\section*{Four parameters of a model magnetic film}

\textbf{Lecturer.} A model film of Co--Fe alloy, 2 nm thick, lies on platinum. Its easy axis $y$ is in the plane, perpendicular to the current, and the spins injected from the platinum are polarised along $y$ too. The magnetisation starts antiparallel to them. A field $B$ can be applied along the starting direction, so that it stabilises that state. These readings are made up for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{lll}
Reading & Value & Standard error \\
\hline
onset current density $J_1$ at $B=0$ & 2.23 × 10¹¹ A/m$^2$ & 1\% \\
onset current density $J_2$ at $B=B_2=$ 0.3 T & 3.83 × 10¹¹ A/m$^2$ & 1\% \\
ring-down time $\tau$ at $B=0$, $J=0$ & 2.58 ns & 2\% \\
ringing frequency $f$ at $B=0$, $J=0$ & 3.76 GHz & 0.5\% \\
$\mu_0M_s$, error quoted for $M_st$ & 2.2 T & 2\%
\end{tabular}
\end{center}

The onset is the current density in the platinum at which a small precession begins to grow. The ring-down time is the time in which its amplitude falls by a factor $\mathrm e$. The $g$ factor is assumed to be 2.1, without error, and the errors in the table are independent. Find the damping $\alpha$, the spin-torque efficiency $\theta$, the in-plane anisotropy field and the effective demagnetising field, each with its standard error.

\textbf{Student.} I'd start from the anisotropy. To switch the magnet, the torque has to beat the anisotropy field $H_k$. So why would damping matter?

\textbf{Lecturer.} Let the equation of motion decide. Take one uniform unit vector $\mathbf m$ at zero temperature, with parameters that don't depend on current. Write fields as inductions: $B_k=\mu_0H_k>0$, $B_m=\mu_0M_{\rm eff}>0$ and $b=\mu_0H_{DL}$. Let $\mathbf p=\hat{\mathbf y}$ be the direction towards which the injected spins drive $\mathbf m$, let $z$ be the film normal, and take $e$ and $\gamma=g\mu_B/\hbar$ positive. Then
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma b\,\mathbf m\times(\mathbf p\times\mathbf m),
\qquad b=\frac{\hbar\theta J}{2eM_st},
\label{eq:llg}
\end{equation}
with $\mathbf B_{\rm eff}=(0,\;B_km_y-B,\;-B_mm_z)$. Put $\mathbf m=(u,-1,w)$ with small $u$ and $w$. What does the last term give?

\textbf{Student.} The double product is $\mathbf p-\mathbf m(\mathbf m\cdot\mathbf p)$. Here $\mathbf m\cdot\mathbf p=-1$ to first order, so it is $\mathbf p+\mathbf m=(u,0,w)$. It points along the deviation itself.

\textbf{Lecturer.} So it makes the deviation grow, while the effective field turns the deviation around an ellipse. To first order,
\begin{equation}
\begin{pmatrix}1&\alpha\\-\alpha&1\end{pmatrix}
\begin{pmatrix}\dot u\\\dot w\end{pmatrix}
=\gamma\begin{pmatrix}b&-(B+B_k+B_m)\\B+B_k&b\end{pmatrix}
\begin{pmatrix}u\\w\end{pmatrix}.
\label{eq:lin}
\end{equation}
Multiply by the inverse of the left matrix and call the resulting matrix $\gamma D$. Its trace and determinant follow from
\begin{equation}
\operatorname{tr}D=\frac{2b-2\alpha(B+B_k+B_m/2)}{1+\alpha^2},\qquad
\det D=\frac{(B+B_k)(B+B_k+B_m)+b^2}{1+\alpha^2}.
\label{eq:trdet}
\end{equation}

\textbf{Student.} A vanishing trace tells me about the sum of two eigenvalues. One of them could have turned positive earlier.

\textbf{Lecturer.} Their product is the determinant, which is positive for $B\ge0$. Two real eigenvalues therefore have the same sign, and two complex ones share their real part. In both cases the sign of the trace decides. The state becomes unstable at $b=\alpha(B+B_k+B_m/2)$. With the abbreviations
\begin{equation}
B_0=B_k+\frac{B_m}{2},\qquad C=\frac{2eM_st}{\hbar},
\end{equation}
the threshold is
\begin{equation}
J_c(B)=\frac{C\alpha}{\theta}\,(B+B_0),\qquad
J_c(0)=\frac{2e}{\hbar}\,\frac{\mu_0M_st\,\alpha}{\theta}\left(H_k+\frac{M_{\rm eff}}{2}\right).
\label{eq:jc}
\end{equation}

\textbf{Student.} Then $J_1$ alone gives me one combination, $\alpha B_0/\theta$. I can double $\alpha$ and $\theta$ together and nothing changes.

\textbf{Lecturer.} The second onset has the same defect: it depends on $\alpha/\theta$ and $B_0$. The two together fix $B_0$, and the ringing separates the rest. At $b=0$ the eigenvalues of $\gamma D$ are $-1/\tau\pm2\pi\mathrm i f$. Keep terms up to first order in $\alpha$:
\begin{equation}
\frac1\tau=\gamma\alpha B_0,\qquad
q\equiv\frac{2\pi f}{\gamma}=\sqrt{B_k(B_k+B_m)}=\sqrt{B_0^2-\frac{B_m^2}{4}}.
\label{eq:ring}
\end{equation}
Now invert.

\textbf{Student.} The ratio of the onsets is $J_2/J_1=1+B_2/B_0$. So
\begin{equation}
B_0=\frac{B_2J_1}{J_2-J_1},\qquad
\alpha=\frac{1}{\gamma\tau B_0},\qquad
B_m=2\sqrt{B_0^2-q^2},\qquad
B_k=B_0-\frac{B_m}{2}.
\label{eq:inv}
\end{equation}
That gives $B_0=$ 0.418 T and $\alpha=$ 0.00502. With $q=$ 0.128 T, I get $B_m=$ 0.796 T and $B_k=$ 20.1 mT. For $\theta$ I put $\alpha$ and $B_0$ back into the threshold.

\textbf{Lecturer.} Do that in symbols before you use numbers. The product $\alpha B_0$ equals $1/(\gamma\tau)$, and $\hbar\gamma=g\mu_B$, so
\begin{equation}
\theta=\frac{C\alpha B_0}{J_1}=\frac{2eM_st}{g\mu_B\,\tau J_1}.
\label{eq:theta}
\end{equation}
The result is $\theta=$ 0.100.

\textbf{Student.} You dropped $\alpha^2$. I don't want to take that on trust.

\textbf{Lecturer.} Put the inferred parameters into the full trace and determinant in (\ref{eq:trdet}). They return a ring-down time of 2.58 ns and a frequency of 3.76 GHz, which match the readings to the figures given.

\textbf{Student.} Now the errors. The onsets are good to 1\%, so I expect about that for $B_0$.

\textbf{Lecturer.} Differentiate its logarithm. Write $\varepsilon_1,\varepsilon_2,\varepsilon_\tau,\varepsilon_f,\varepsilon_s$ for the relative errors of $J_1,J_2,\tau,f$ and $M_st$:
\begin{equation}
\frac{\delta B_0}{B_0}=k(\varepsilon_1-\varepsilon_2),\qquad
k=\frac{J_2}{J_2-J_1}=1+\frac{B_0}{B_2}.
\label{eq:k}
\end{equation}
The difference of two onsets sits in the denominator, and this amplifies their errors by $k=$ 2.39. Independent errors add in quadrature, so the standard error of $B_0$ is $\sqrt2\,k$ times that of one onset, or 3.39\%.

\textbf{Student.} A field of 0.03 T would be easier to apply.

\textbf{Lecturer.} With the same errors in the onsets, $k$ would rise to 14.9 and the error of $B_0$ to 21.1\%. The field has to be compared with $B_0$, which contains half the demagnetising field, and not with $B_k$.

\textbf{Student.} Then $\theta$ is in trouble as well. It was computed from $B_0$ and $\alpha$, and $\alpha$ was computed from $B_0$.

\textbf{Lecturer.} Compare the two expansions:
\begin{equation}
\frac{\delta\alpha}{\alpha}=-\varepsilon_\tau-k(\varepsilon_1-\varepsilon_2),\qquad
\frac{\delta\theta}{\theta}=\varepsilon_s-\varepsilon_\tau-\varepsilon_1.
\label{eq:errat}
\end{equation}
An error in $B_0$ moves $\alpha$ the opposite way, and their product stays put. The amplification $k$ enters $\alpha$ and cancels from $\theta$. The standard errors are 3.93\% for $\alpha$ and 3\% for $\theta$.

The error of $\alpha$ falls as the second field $B_2$ is raised, while that of $\theta$ stays the same. Both are plotted against $B_2$, with $B_0$ held at 0.418 T and the relative errors of the readings as in the table. The error of $\alpha$ drops from 21.2\% at 0.03 T to 3.93\% at the marked field of 0.3 T, and beyond that it gains little.

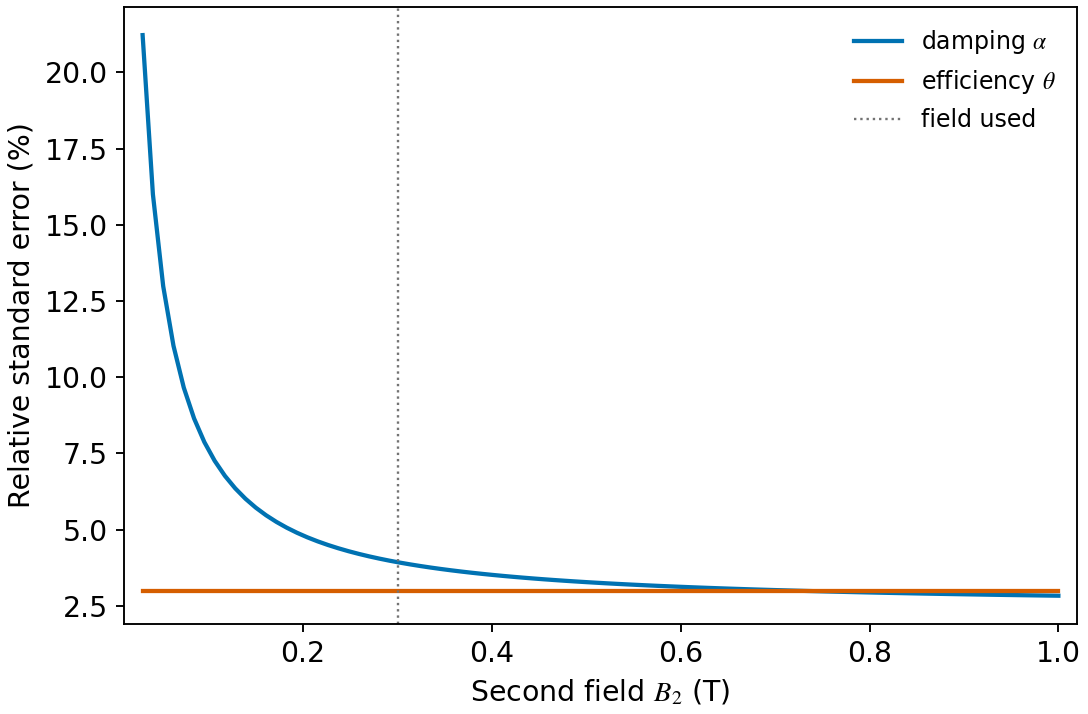

\textbf{Student.} But $B_k$ can't be saved. It's a small difference between $B_0$ and $B_m/2$. Adding their errors in quadrature gives 20.5 mT, on a value of 20.1 mT.

\textbf{Lecturer.} That sum treats the two errors as independent, and $B_m$ was computed from $B_0$. Differentiate (\ref{eq:inv}) at fixed $q$: the slope is $\partial B_k/\partial B_0=1-2B_0/B_m=-2B_k/B_m$. It is itself proportional to $B_k$. With $c=2B_0/B_m$ and the frequency included,
\begin{equation}
\frac{\delta B_k}{B_k}=-c\,\frac{\delta B_0}{B_0}+(1+c)\,\varepsilon_f,\qquad
\frac{\delta B_m}{B_m}=c^2\,\frac{\delta B_0}{B_0}-(c^2-1)\,\varepsilon_f.
\label{eq:errk}
\end{equation}
Here $c=$ 1.05. The standard error of $B_k$ is 3.70\%, or 0.742 mT, and that of $B_m$ is 3.74\%.

\textbf{Student.} One last objection. The current in the platinum makes a magnetic field along $y$, and your equation of motion has no such term.

\textbf{Lecturer.} Add it. Let its component along the starting direction be $\beta J$, with $\beta$ of either sign. It joins $B$, and the onset condition becomes $J=S(B+B_0+\beta J)$ with $S=C\alpha/\theta$. Solve for $J$:
\begin{equation}
J=S'(B+B_0),\qquad \frac1{S'}=\frac1S-\beta.
\label{eq:oe}
\end{equation}
The measured line rises, so $S'>0$. What changes in your answers?

\textbf{Student.} The ratio $J_2/J_1$ doesn't contain the slope, so $B_0$ stays. The ringing was read at zero current. So $\alpha$, $B_k$ and $B_m$ stay too, and the whole shift lands on $\theta$.

\textbf{Lecturer.} The inferred value is $C\alpha/S'=\theta-C\alpha\beta$. For a wide, uniform current sheet of thickness $d$ the field just outside is $\mu_0Jd/2$, so $|\beta|=\mu_0d/2$. With an assumed platinum thickness of 5 nm and all the current in the platinum, the shift in $\theta$ has the size 1.7 × 10⁻⁴. That is below the standard error of 0.0030. The answers for this model film are then:

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard error \\
\hline
$\alpha$ & 0.00502 & 3.9\% \\
$\theta$ & 0.100 & 3.0\% \\
$\mu_0H_k$ & 20.1 mT & 3.7\% \\
$\mu_0M_{\rm eff}$ & 0.796 T & 3.7\%
\end{tabular}
\end{center}